\section{Setting and statement}

A DRAM bank contains $N$ defects, where $N$ is a random non-negative integer, and carries $s$ spare elements (redundant rows, say). Write $P_k=\Pr(N=k)$. The repair yield $Y$ is the probability that the bank works after repair. Four premises define the repair.

\begin{itemize}
\item[R1] Each defect takes one spare, and no two defects share a spare.
\item[R2] Spares are perfect: they hold no defects, and each substitution succeeds.
\item[R3] Spares are interchangeable: any spare can serve any defect.
\item[R4] The bank has no other cause of failure.
\end{itemize}

By R1, a bank with $N>s$ runs out of spares and fails. By R1--R4, a bank with $N\le s$ works. Hence
\begin{equation}
Y=\Pr(N\le s)=\sum_{k=0}^{s}P_k .
\label{eq:count}
\end{equation}

\paragraph{Conventions.} The mean defect count per bank is $m>0$. The clustering parameter $a>0$ is real and need not be an integer. The spare count $s\ge0$ is an integer, and we write $Y_s$ when it varies. $\mathrm{E}$ denotes expectation. The Poisson weights and their partial sum are
\begin{equation}
f_k(\lambda)=e^{-\lambda}\frac{\lambda^k}{k!},\qquad
F_s(\lambda)=\sum_{k=0}^{s}f_k(\lambda),\qquad f_{-1}\equiv0 .
\label{eq:poisson}
\end{equation}

\paragraph{To be shown.} Two different defect models each give the negative-binomial law for $N$, and with it the yield
\begin{equation}
Y=\sum_{k=0}^{s}\frac{\Gamma(a+k)}{k!\,\Gamma(a)}
\left(\frac{m}{a}\right)^{k}\left(1+\frac{m}{a}\right)^{-a-k}.
\label{eq:result}
\end{equation}
At fixed $m$ and $s$, large $a$ recovers the Poisson sum:
\begin{equation}
\lim_{a\to\infty}Y=F_s(m)=e^{-m}\sum_{k=0}^{s}\frac{m^k}{k!}.
\label{eq:limit}
\end{equation}
Route A integrates over a random defect density. Route B extracts coefficients from a generating function. Neither uses a step of the other.

\section{Route A: average over a random defect density}

\paragraph{Step 1: fixed density.} Let $\lambda$ be the defect density times the bank area. Divide the bank into $M>\lambda$ equal patches. Each holds one defect with probability $\lambda/M$ and none otherwise, independently of the rest. The count is binomial. Let the patches shrink:
\begin{equation}
\Pr(N=k\mid\lambda)=\lim_{M\to\infty}\binom{M}{k}
\left(\frac{\lambda}{M}\right)^{k}\left(1-\frac{\lambda}{M}\right)^{M-k}
=f_k(\lambda).
\label{eq:conditional}
\end{equation}
The limit follows factor by factor at fixed $k$: $M!/[(M-k)!\,M^k]\to1$, $(1-\lambda/M)^M\to e^{-\lambda}$ and $(1-\lambda/M)^{-k}\to1$. By \eqref{eq:count}, a bank of known $\lambda$ has yield $F_s(\lambda)$.

\paragraph{Step 2: spread of the density.} Across the population of banks, $\lambda$ is the value of a random variable $\Lambda$. Assume the gamma law
\begin{equation}
w(\lambda)=\frac{(a/m)^a}{\Gamma(a)}\,\lambda^{a-1}e^{-a\lambda/m},\qquad\lambda>0 .
\label{eq:gamma}
\end{equation}
The integrals needed are cases of Euler's integral,
\begin{equation}
\int_0^\infty\lambda^{c-1}e^{-b\lambda}\,d\lambda=\frac{\Gamma(c)}{b^{c}},\qquad b>0,\ c>0 .
\label{eq:euler}
\end{equation}
Set $b=a/m$. The case $c=a$ shows that $w$ is normalised. The cases $c=a+1$ and $c=a+2$, with $\Gamma(c+1)=c\,\Gamma(c)$, give
\begin{equation}
\mathrm{E}\,\Lambda=m,\qquad
\mathrm{E}\,\Lambda^2=\frac{a+1}{a}\,m^2,\qquad
\operatorname{Var}\Lambda=\frac{m^2}{a}.
\label{eq:lambdamoments}
\end{equation}
So $1/\sqrt a$ is the relative standard deviation of the density.

\paragraph{Step 3: remove the condition.} By the law of total probability,
\begin{equation}
P_k=\int_0^\infty f_k(\lambda)\,w(\lambda)\,d\lambda
=\frac{(a/m)^a}{k!\,\Gamma(a)}\int_0^\infty\lambda^{a+k-1}e^{-(1+a/m)\lambda}\,d\lambda .
\end{equation}
Apply \eqref{eq:euler} with $c=a+k$ and $b=1+a/m$:
\begin{equation}
P_k=\frac{\Gamma(a+k)}{k!\,\Gamma(a)}
\left(\frac{a}{m}\right)^{a}\left(1+\frac{a}{m}\right)^{-a-k}.
\end{equation}
Write $1+a/m=(a/m)(1+m/a)$. The powers of $a/m$ combine to $(a/m)^{-k}$, leaving
\begin{equation}
P_k=\frac{\Gamma(a+k)}{k!\,\Gamma(a)}
\left(\frac{m}{a}\right)^{k}\left(1+\frac{m}{a}\right)^{-a-k}.
\label{eq:nb}
\end{equation}
This is the negative-binomial law.

\paragraph{Step 4: moments.} At fixed $\lambda$, the Poisson count has mean $\lambda$ and variance $\lambda$. The laws of total expectation and total variance give
\begin{equation}
\mathrm{E}\,N=\mathrm{E}\,\Lambda=m,\qquad
\operatorname{Var}N=\mathrm{E}\,\Lambda+\operatorname{Var}\Lambda=m+\frac{m^2}{a}.
\label{eq:variance}
\end{equation}
The excess over the Poisson variance is $m^2/a$. Smaller $a$ therefore means stronger clustering.

\paragraph{Step 5: yield.} Insert \eqref{eq:nb} in \eqref{eq:count}. The outcome is \eqref{eq:result}. The sum is finite and may be taken inside the integral of Step 3, so the same yield is an average of Poisson yields:
\begin{equation}
Y=\int_0^\infty F_s(\lambda)\,w(\lambda)\,d\lambda .
\label{eq:average}
\end{equation}

\paragraph{Step 6: Poisson limit.} Differentiating \eqref{eq:poisson} gives $f_k'=f_{k-1}-f_k$. The sum over $k$ telescopes:
\begin{equation}
F_s'=-f_s,\qquad F_s''=f_s-f_{s-1}.
\label{eq:derivatives}
\end{equation}
Both $f_s$ and $f_{s-1}$ lie between 0 and 1, so $|F_s''|\le1$. Taylor's theorem about $\lambda=m$ reads
\begin{equation}
F_s(\lambda)=F_s(m)-f_s(m)(\lambda-m)+\tfrac12F_s''(\xi)(\lambda-m)^2 ,
\end{equation}
with $\xi$ between $m$ and $\lambda$. Average with weight $w$. The linear term vanishes because $\mathrm{E}\,\Lambda=m$. The remainder obeys
\begin{equation}
|Y-F_s(m)|\le\tfrac12\operatorname{Var}\Lambda=\frac{m^2}{2a}.
\label{eq:bound}
\end{equation}
The right side tends to zero as $a\to\infty$, which proves \eqref{eq:limit}.

\section{Route B: generating function of independent clusters}

\paragraph{Step 1: cluster model.} All banks now see the same conditions, and defects arrive in groups. The number $C$ of clusters in a bank is Poisson with mean $\nu>0$. Cluster $i$ brings $J_i\ge1$ defects, so
\begin{equation}
N=J_1+\dots+J_C ,
\end{equation}
with $N=0$ when $C=0$. The sizes are independent of one another and of $C$. Assume that each follows the logarithmic law
\begin{equation}
\Pr(J=j)=\frac{p^j}{jL},\qquad j=1,2,\dots,\qquad L=-\ln q,\quad q=1-p,
\label{eq:loglaw}
\end{equation}
where $0<p<1$. The free parameters are $\nu$ and $p$; the quantities $m$ and $a$ will be identified from them.

\paragraph{Step 2: one cluster.} The series $\sum_{j\ge1}x^j/j=-\ln(1-x)$, valid for $|x|<1$, gives the generating function of the size:
\begin{equation}
g(z)=\mathrm{E}\,z^{J}=-\frac{\ln(1-pz)}{L},\qquad|z|<\frac1p .
\end{equation}
Since $g(1)=1$, the law \eqref{eq:loglaw} is normalised.

\paragraph{Step 3: all clusters.} Generating functions of independent summands multiply. Given $C=c$, the total count therefore has generating function $g(z)^c$. Sum over $c$:
\begin{equation}
G(z)=\sum_{k=0}^\infty P_kz^k
=\sum_{c=0}^\infty e^{-\nu}\frac{\nu^c}{c!}\,g(z)^c
=\exp\bigl(\nu\,[g(z)-1]\bigr).
\label{eq:compound}
\end{equation}
Here $g(z)-1=L^{-1}\ln[q/(1-pz)]$. Define $a=\nu/L$. Then
\begin{equation}
G(z)=\left(\frac{q}{1-pz}\right)^{a}.
\label{eq:pgf}
\end{equation}

\paragraph{Step 4: identify the parameters.} The mean count is $m=G'(1)=ap/q$. Solve for the cluster parameters:
\begin{equation}
p=\frac{m/a}{1+m/a},\qquad q=\frac{1}{1+m/a},\qquad
\nu=a\ln\left(1+\frac ma\right).
\label{eq:map}
\end{equation}
Each positive pair $(m,a)$ thus corresponds to one pair $(\nu,p)$, and conversely. The mean cluster size is $g'(1)=p/(qL)=m/\nu$. The second derivative is $G''(1)=a(a+1)p^2/q^2=m^2(1+1/a)$, so
\begin{equation}
\operatorname{Var}N=G''(1)+G'(1)-G'(1)^2=m+\frac{m^2}{a}.
\end{equation}

\paragraph{Step 5: coefficients.} Logarithmic differentiation of \eqref{eq:pgf} gives
\begin{equation}
(1-pz)\,G'(z)=ap\,G(z).
\end{equation}
Compare the coefficients of $z^k$: $(k+1)P_{k+1}-pkP_k=apP_k$. With $P_0=G(0)$ this is the recurrence
\begin{equation}
P_{k+1}=p\,\frac{a+k}{k+1}\,P_k,\qquad P_0=q^a .
\end{equation}
Iterate it $k$ times:
\begin{equation}
P_k=\frac{a(a+1)\cdots(a+k-1)}{k!}\,p^kq^a
=\frac{\Gamma(a+k)}{k!\,\Gamma(a)}\,p^kq^a .
\label{eq:coefficients}
\end{equation}
The empty product at $k=0$ equals 1.

\paragraph{Step 6: yield.} Multiplying a power series by $1/(1-z)=1+z+z^2+\cdots$ replaces its coefficients by their partial sums. By \eqref{eq:count}, one function then holds the yields for all spare counts:
\begin{equation}
\sum_{s=0}^\infty Y_sz^s=\frac{G(z)}{1-z},\qquad|z|<1 .
\label{eq:yieldgf}
\end{equation}
Its coefficient of $z^s$ is the sum of \eqref{eq:coefficients} from $k=0$ to $s$. By \eqref{eq:map}, $p^kq^a=(m/a)^k(1+m/a)^{-a-k}$. The coefficient is therefore \eqref{eq:result}.

\paragraph{Step 7: Poisson limit.} Use $1-pz=q+p(1-z)$ and $p/q=m/a$ to rewrite \eqref{eq:pgf}:
\begin{equation}
G(z)=\left[1+\frac ma(1-z)\right]^{-a}.
\end{equation}
Cauchy's formula extracts the yield from \eqref{eq:yieldgf}:
\begin{equation}
Y_s=\frac{1}{2\pi i}\oint_{|z|=1/2}\frac{G(z)}{(1-z)\,z^{s+1}}\,dz .
\label{eq:cauchy}
\end{equation}
On this circle $|1-z|\le3/2$. For $a\ge3m$ we have $|m(1-z)/a|\le1/2$, and the series of the logarithm converges uniformly:
\begin{equation}
\ln G(z)=-m(1-z)+\frac{m^2(1-z)^2}{2a}+O(a^{-2}).
\end{equation}
Exponentiate and divide by $1-z$:
\begin{equation}
\frac{G(z)}{1-z}=\frac{e^{-m(1-z)}}{1-z}
+\frac{m^2}{2a}\,(1-z)\,e^{-m(1-z)}+O(a^{-2}).
\end{equation}
The remainder is uniform on the circle, so \eqref{eq:cauchy} applies term by term. The function $e^{-m(1-z)}$ has coefficients $f_k(m)$. The first term thus contributes $F_s(m)$, and the second contributes $m^2[f_s(m)-f_{s-1}(m)]/(2a)$. With $f_{s-1}(m)=(s/m)f_s(m)$,
\begin{equation}
Y_s=F_s(m)+\frac{m(m-s)}{2a}\,f_s(m)+O(a^{-2})
\label{eq:expansion}
\end{equation}
at fixed $m$ and $s$. This proves \eqref{eq:limit} again. It also fixes the side from which the limit is approached: for sufficiently large $a$, clustering raises the yield if $s<m$ and lowers it if $s>m$.

The expansion \eqref{eq:expansion} gives this change of sign for large $a$; the figure follows it to stronger clustering by plotting the full yield \eqref{eq:result} against $m$, at $s=8$, for $a=0.5$, 2 and 10, together with the Poisson sum $F_s(m)$. Clustering flattens the fall of the yield, so it lowers the yield when defects are few and raises it when they outnumber the spares. As $a$ grows, the curves close in on the Poisson curve, and their crossing with it moves toward $m=s$ from below.

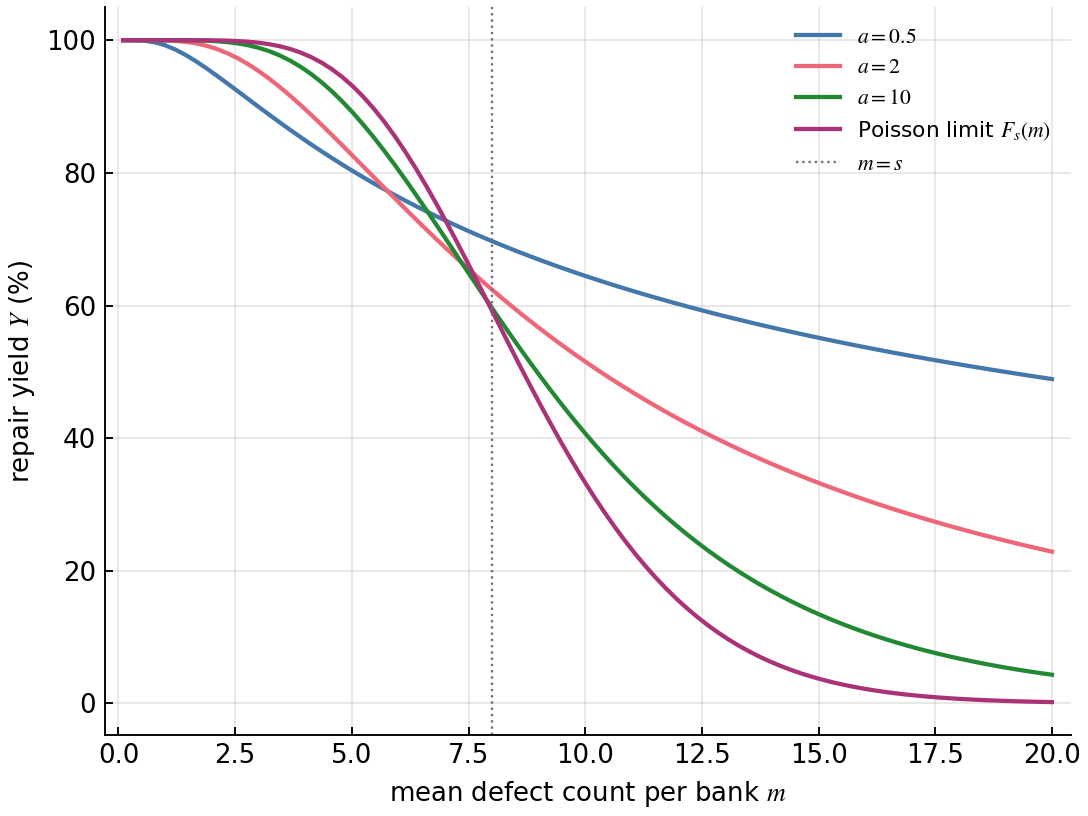

\section{What each route assumes}

\paragraph{Both routes.} Premises R1--R4 enter through \eqref{eq:count}, which reduces repair to counting. Either of the following changes, made alone, turns \eqref{eq:result} into a bound.
\begin{itemize}
\item Keep R2--R4, but let several defects share a spare. A bank with $N\le s$ still works, so \eqref{eq:result} is a lower bound on the yield.
\item Keep R1, but drop any of R2--R4. A bank with $N>s$ still fails, so \eqref{eq:result} is an upper bound on the yield.
\end{itemize}

\paragraph{Route A.}
\begin{itemize}
\item[A1] One value of the density applies to the whole bank.
\item[A2] Given that value, defects occur singly and independently.
\item[A3] Across the population, the density follows the gamma law \eqref{eq:gamma}.
\end{itemize}
Clustering here is variation between banks, and $a$ measures its width. Given A1 and A2, the result requires A3. Indeed, for any law of $\Lambda$,
\begin{equation}
\mathrm{E}\,z^N=\mathrm{E}\,e^{-(1-z)\Lambda},\qquad0\le z\le1 .
\end{equation}
The right side is the Laplace transform of that law. By the uniqueness theorem for Laplace transforms, the law of $N$ determines the law of $\Lambda$.

Matching two moments does not suffice. Let $\Lambda=0$ with probability $1/(a+1)$, and $\Lambda=m(a+1)/a$ otherwise. This law has the moments \eqref{eq:lambdamoments}, but its yield is
\begin{equation}
Y_{\mathrm{two}}=\frac{1}{a+1}+\frac{a}{a+1}\,F_s\!\left(\frac{m(a+1)}{a}\right),
\label{eq:twopoint}
\end{equation}
which differs from \eqref{eq:result} for the bank evaluated below. The Poisson limit needs less than A3: the proof of \eqref{eq:bound} used the mean and variance of $\Lambda$ and no other property of $w$.

\paragraph{Route B.}
\begin{itemize}
\item[B1] The number of clusters is Poisson, with the same mean in each bank.
\item[B2] Each cluster lies within one bank, and the sizes are independent of one another and of the number of clusters.
\item[B3] The sizes follow the logarithmic law \eqref{eq:loglaw}.
\end{itemize}
Clustering here is the arrival of several defects together. By R1, each member of a cluster takes its own spare. Given B1, B2 and a common size law, the result requires B3: since $g(0)=0$, equation \eqref{eq:compound} inverts to
\begin{equation}
\nu=-\ln G(0),\qquad g(z)=1+\frac{\ln G(z)}{\nu}.
\end{equation}
The law of $N$ therefore determines the size law. As $a\to\infty$, \eqref{eq:map} gives $\nu\to m$, and the mean size $m/\nu$ tends to 1. The Poisson limit is the limit of single-defect clusters.

\paragraph{Where the routes part: bank area.} Both models give the same $P_k$, so the count distribution of one bank cannot distinguish them. Now multiply the area by $r$. In Route A, let A1 hold over the new area. Then $\Lambda\to r\Lambda$, a gamma variable of unchanged shape $a$. In Route B, keep the cluster density and the size law. Then $\nu\to r\nu$ at fixed $p$. Hence
\begin{equation}
\text{A: }(m,a)\to(rm,\,a),\qquad\text{B: }(m,a)\to(rm,\,ra).
\label{eq:area}
\end{equation}
Carrying a value of $a$ from one area to another thus needs a premise beyond \eqref{eq:result}.

\paragraph{Where the routes part: several banks.} A die has $n$ equal banks, each with its own $s$ spares, and works when all of them work. In Route A, assume that the banks share one value of $\Lambda$ and are independent given that value. In Route B, assume that clusters in different banks are independent. Then
\begin{equation}
Y_{\mathrm{die}}^{\mathrm A}=\int_0^\infty F_s(\lambda)^n\,w(\lambda)\,d\lambda,\qquad
Y_{\mathrm{die}}^{\mathrm B}=Y^n .
\label{eq:die}
\end{equation}
For $n\ge2$ the function $x^n$ is strictly convex on $[0,1]$. By \eqref{eq:derivatives}, $F_s(\Lambda)$ is not constant. Jensen's inequality applied to \eqref{eq:average} gives $Y_{\mathrm{die}}^{\mathrm A}>Y_{\mathrm{die}}^{\mathrm B}$, although the single-bank yields are equal.

\section{The DRAM bank in numbers}

Take a model bank with $m=3$, $a=2$ and $s=8$. Its defect count has variance 7.5. In Route A, $\Lambda$ has standard deviation 2.12. In Route B, $p=0.6$ and $q=0.4$; the bank holds on average 1.83 clusters, of mean size 1.64.

For $a=2$ the sum closes. From \eqref{eq:pgf}, $1-G=p(1-z)(1-pz+q)/(1-pz)^2$. By \eqref{eq:yieldgf},
\begin{equation}
\sum_{s=0}^\infty(1-Y_s)z^s=\frac{1-G(z)}{1-z}=\frac{p}{1-pz}+\frac{pq}{(1-pz)^2}.
\end{equation}
Read off the coefficient of $z^s$:
\begin{equation}
Y_s=1-p^{s+1}\,[1+(s+1)q],\qquad a=2 .
\label{eq:closed}
\end{equation}
The sum \eqref{eq:result}, the integral \eqref{eq:average} and the closed form \eqref{eq:closed} agree on
\begin{equation}
Y=95.36\,\% .
\end{equation}
The Poisson sum at the same mean gives 99.62\,\%. The failure probabilities are 4.64\,\% and 0.380\,\%, so clustering multiplies the loss by 12.2. The two-point law \eqref{eq:twopoint}, with the same mean and variance as the clustered bank, gives a yield of 97.32\,\%.

Vary the spare count at fixed $m$ and $a$:
\begin{center}
\begin{tabular}{rrr}
$s$ & clustered $Y_s$ (\%) & Poisson $F_s(m)$ (\%)\\
\hline
0 & 16.00 & 4.98\\
2 & 52.48 & 42.32\\
4 & 76.67 & 81.53\\
6 & 89.36 & 96.65\\
8 & 95.36 & 99.62\\
10 & 98.04 & 99.97
\end{tabular}
\end{center}
Clustering raises the yield in the first two rows and lowers it in the others. The smallest spare count that reaches a target of 99\,\% is 12 for the clustered bank and 8 for the Poisson bank.

Multiply both area and spare count by $r=2$. With \eqref{eq:area} in \eqref{eq:result}, the yield becomes 96.05\,\% in Route A and 98.40\,\% in Route B. For a die of $n=16$ of the original banks, \eqref{eq:die} gives 78.4\,\% with a shared density and 46.8\,\% with independent clusters.